## Appendix: Inferring scavenging resistances from three oxide thicknesses

### Problem

A zirconium getter lies above a ZrO₂ film of thickness $h=$ 3 nm. Below the film are an SiO₂ interface layer and the silicon substrate. Pieces with the same initial SiO₂ thickness are annealed at one temperature for different times $t$, and the remaining SiO₂ thickness $x$ is read. The values below were made for this exercise and are rounded to the last digit shown.

| Reading | Anneal time (s) | Remaining SiO₂ (nm) |
|---|---:|---:|
| $x_0$ | 0 | 1.50 |
| $x_1$ | 40 | 1.17 |
| $x_c$ | 120 | 0.71 |
| $x_2$ | 240 | 0.18 |

Each thickness has an independent standard error $\sigma=$ 0.01 nm, rounding included. The times have no error. Readings $x_0$, $x_1$ and $x_2$ are to be used for the inference, and $x_c$ is kept back as a check.

Find the initial scavenging rate, the removed thickness at which the getter oxide doubles the transport resistance, and the time for complete removal. Determine what the result implies for the resistivity of the getter oxide, and carry the reading errors through to each answer.

### Transport relation

Let $s=x_0$ be the initial SiO₂ thickness and $q=s-x$ the thickness removed. The oxygen flux $J$, in atoms per area and time, is positive from the SiO₂ towards the getter. The model has these premises:

- The layers are planar, and the flux is steady at each instant, so the same $J$ crosses every layer.
- All oxygen released from the SiO₂ enters a compact oxide layer on the getter, which is absent at $t=0$. No other oxygen source or sink acts, and the getter is not used up.
- The chemical driving term $G>0$ is constant.
- The ZrO₂ film and the interfaces together have a fixed resistance $R_0$. The getter oxide adds $rq$, with $r$ constant. The SiO₂ itself adds no resistance.

Resistance is defined as driving term divided by flux, so

$$
J=\frac{G}{R_0+rq}.
$$

If $n_O$ is the number of oxygen atoms per volume of SiO₂, removal of a thickness $dq$ releases $n_O\,dq$ atoms per area. Hence $n_O\,dq/dt=J$, or

$$
n_O(R_0+rq)\,dq=G\,dt .
$$

Integration from $q=0$ at $t=0$ gives

$$
R_0q+\frac{r q^2}{2}=\frac{Gt}{n_O}.
$$

With the abbreviations

$$
A=\frac{n_OR_0}{G},\qquad B=\frac{n_Or}{2G},
$$

this becomes $t=Aq+Bq^2$. Setting $q=s$ gives the completion time

$$
t_s=As+Bs^2=\frac{n_O}{G}\left(R_0s+\frac{r s^2}{2}\right).
$$

### What the readings can determine

Multiplying $G$, $R_0$ and $r$ by one common factor leaves $A$ and $B$ unchanged. Thickness readings therefore cannot give these three quantities separately. They do give two combinations with a direct meaning:

$$
v_0=\frac{1}{A}=\frac{G}{n_OR_0},\qquad
\ell=\frac{A}{2B}=\frac{R_0}{r}.
$$

Here $v_0$ is the initial rate of SiO₂ removal. At $q=\ell$ the getter oxide contributes as much resistance as $R_0$, and the flux is half its initial value. In these parameters,

$$
\frac{dq}{dt}=\frac{v_0}{1+q/\ell},\qquad
q(t)=\ell\left(\sqrt{1+\frac{2v_0t}{\ell}}-1\right).
$$

### Inversion

The removed thicknesses are $q_1=x_0-x_1=$ 0.330 nm and $q_2=x_0-x_2=$ 1.32 nm. Dividing $t=Aq+Bq^2$ by $q$ gives a straight line, $t/q=A+Bq$. Two points on it yield

$$
B=\frac{t_2/q_2-t_1/q_1}{q_2-q_1},\qquad
A=\frac{t_1}{q_1}-Bq_1 .
$$

The quotients $t_1/q_1$ and $t_2/q_2$ are 121 s/nm and 182 s/nm. Their increase with $q$ is the signature of the growing resistance. The inversion gives

- $A=$ 101 s/nm and $B=$ 61.2 s/nm²;
- $v_0=$ 0.00990 nm/s;
- $\ell=$ 0.825 nm.

The completion time is $t_s=$ 289 s. At the constant initial rate, removal would take $As=$ 152 s. The difference, $Bs^2=$ 138 s, is due to the getter oxide. Just before completion the flux has fallen to a fraction $1/(1+s/\ell)=$ 0.355 of its initial value.

An oxygen density converts the initial rate into a flux. With an assumed $n_O=$ 4.4 × 10²² cm⁻³, the initial flux is $J_0=n_Ov_0=$ 4.36 × 10¹³ cm⁻² s⁻¹. This equals $G/R_0$.

### Resistivity of the getter oxide

Let the getter oxide contain $n_g$ oxygen atoms per volume, with an assumed value of 5.5 × 10²² cm⁻³. Oxygen conservation gives its thickness as

$$
w=\beta q,\qquad \beta=\frac{n_O}{n_g}.
$$

Thus $\beta=$ 0.800, and complete removal forms 1.20 nm of getter oxide.

Write $\rho_g$ and $\rho_f$ for the resistance per thickness of the getter oxide and of the ZrO₂ film. Then $r=\beta\rho_g$. The fixed resistance is $R_0=\rho_fh+R_i$, where $R_i\ge0$ belongs to the interfaces. It follows that $\rho_f\le R_0/h$, and

$$
\frac{\rho_g}{\rho_f}\ge\frac{rh}{\beta R_0}=\frac{h}{\beta\ell}\equiv K .
$$

The readings and the assumed densities give $K=$ 4.55. In this model the getter oxide must therefore be at least $K$ times as resistive per thickness as the film below it. The inequality becomes an equality when $R_i=0$.

### How reading errors carry through

For small errors, differentiate $t_i=Aq_i+Bq_i^2$ at fixed $t_i$:

$$
q_i\,\delta A+q_i^2\,\delta B+(A+2Bq_i)\,\delta q_i=0 .
$$

With $g_i=(A+2Bq_i)/q_i$, the two equations for $i=1,2$ have the solution

$$
\delta A=\frac{-q_2g_1\,\delta q_1+q_1g_2\,\delta q_2}{q_2-q_1},\qquad
\delta B=\frac{g_1\,\delta q_1-g_2\,\delta q_2}{q_2-q_1}.
$$

The errors $\delta q_1$ and $\delta q_2$ are not independent, because both thicknesses are measured from $x_0$:

$$
\delta q_i=\delta x_0-\delta x_i .
$$

The derived quantities follow from

$$
\frac{\delta v_0}{v_0}=-\frac{\delta A}{A},\qquad
\frac{\delta\ell}{\ell}=\frac{\delta A}{A}-\frac{\delta B}{B},
$$

$$
\delta t_s=s\,\delta A+s^2\,\delta B+(A+2Bs)\,\delta x_0 .
$$

The last term is needed because $x_0$ is also the thickness to be removed. The table lists the linear response to raising one reading by $\sigma$. Since the three reading errors are independent, the standard error is the root of the sum of squares in each column.

| Reading raised by $\sigma$ | $\delta A$ (s/nm) | $\delta B$ (s/nm²) | $\delta\ell$ (nm) | $\delta t_s$ (s) |
|---|---:|---:|---:|---:|
| $x_0$ | −5.05 | 2.32 | −0.0725 | 0.488 |
| $x_1$ | 5.71 | −4.33 | 0.105 | −1.17 |
| $x_2$ | −0.663 | 2.01 | −0.0325 | 3.53 |
| Standard error | 7.65 | 5.31 | 0.132 | 3.75 |

The relative standard errors are 7.6 % for $v_0$, 16 % for $\ell$ and 1.3 % for $t_s$. With the assumed densities held fixed, $K$ has the same relative error as $\ell$, so its standard error is 0.73. The bound $K$ exceeds 1 by more than three of these linear standard errors.

The completion time has a smaller relative error than either coefficient from which it is calculated. The errors of $A$ and $B$ are negatively correlated and partly cancel in the sum $As+Bs^2$. Summing the products of the entries for $\delta A$ and $\delta B$ gives their covariance, and division by the two standard errors gives a correlation coefficient of −0.930. Treating $A$ and $B$ as independent, with $s$ fixed, would give an error of 16.6 s in $t_s$ instead of 3.75 s.

The equation for $i=2$ shows how the cancellation arises. The combination $q_2\,\delta A+q_2^2\,\delta B$ contains $\delta q_2$ but not $\delta q_1$. An error in the early reading changes the division between the linear and quadratic terms, while their sum at $q_2$ stays fixed.

The linear formula can be tested on the reading to which $\ell$ responds most. Repeating the full inversion with $x_1$ raised by $\sigma$ increases $\ell$ by 0.115 nm. Lowering $x_1$ by $\sigma$ decreases $\ell$ by 0.0967 nm. The linear response, 0.105 nm, lies between the two.

### Check with the reserved reading

At $t_c=$ 120 s the inferred parameters predict a removed thickness $q_p=q(t_c)=$ 0.800 nm and a remaining thickness $x_p=x_0-q_p=$ 0.700 nm. The reserved reading is higher by 0.010 nm.

The error of this comparison includes the errors of the inferred parameters. At fixed $t_c$,

$$
\delta q_p=-\frac{q_p\,\delta A+q_p^2\,\delta B}{A+2Bq_p},
$$

so the difference $d=x_p-x_c$ changes by

$$
\delta d=\delta x_0+\frac{q_p\,\delta A+q_p^2\,\delta B}{A+2Bq_p}-\delta x_c .
$$

Inserting the responses to the four independent reading errors gives a standard error of 0.014 nm for $d$. The observed difference is smaller than this, so the reserved reading is consistent with the inferred curve.

The check at $t_c$ is shown here on the inferred curve $x_0-q(t)$, plotted with $x_0=$ 1.50 nm, $v_0=$ 0.00990 nm/s and $\ell=$ 0.825 nm, beside removal at the constant initial rate $v_0$. The curve passes through the three readings used for the inference and close to the reserved one, which lies well above the constant-rate line.

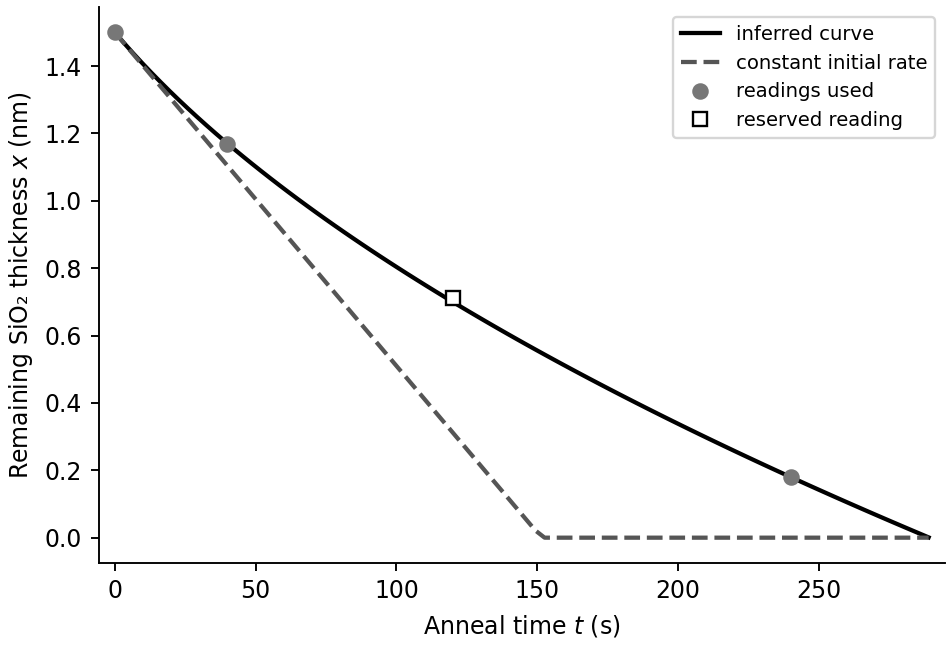

### A common thickness offset

Suppose instead that every reading is too large by the same amount $b$. The differences $q_1$ and $q_2$ are then correct, and so are $A$, $B$, $v_0$, $\ell$ and $K$. The true initial thickness is $s-b$, however, and the calculated completion time is too long by

$$
t_s(s)-t_s(s-b)=(A+2Bs)b-Bb^2 .
$$

For an assumed offset $b=$ 0.05 nm this amounts to 14.1 s, which exceeds the standard error from the independent reading errors. The offset leaves the fitted curve and the check at $t_c$ unchanged, so these readings cannot reveal it. If $b$ is known from an independent measurement, subtracting $(A+2Bs)b-Bb^2$ corrects $t_s$.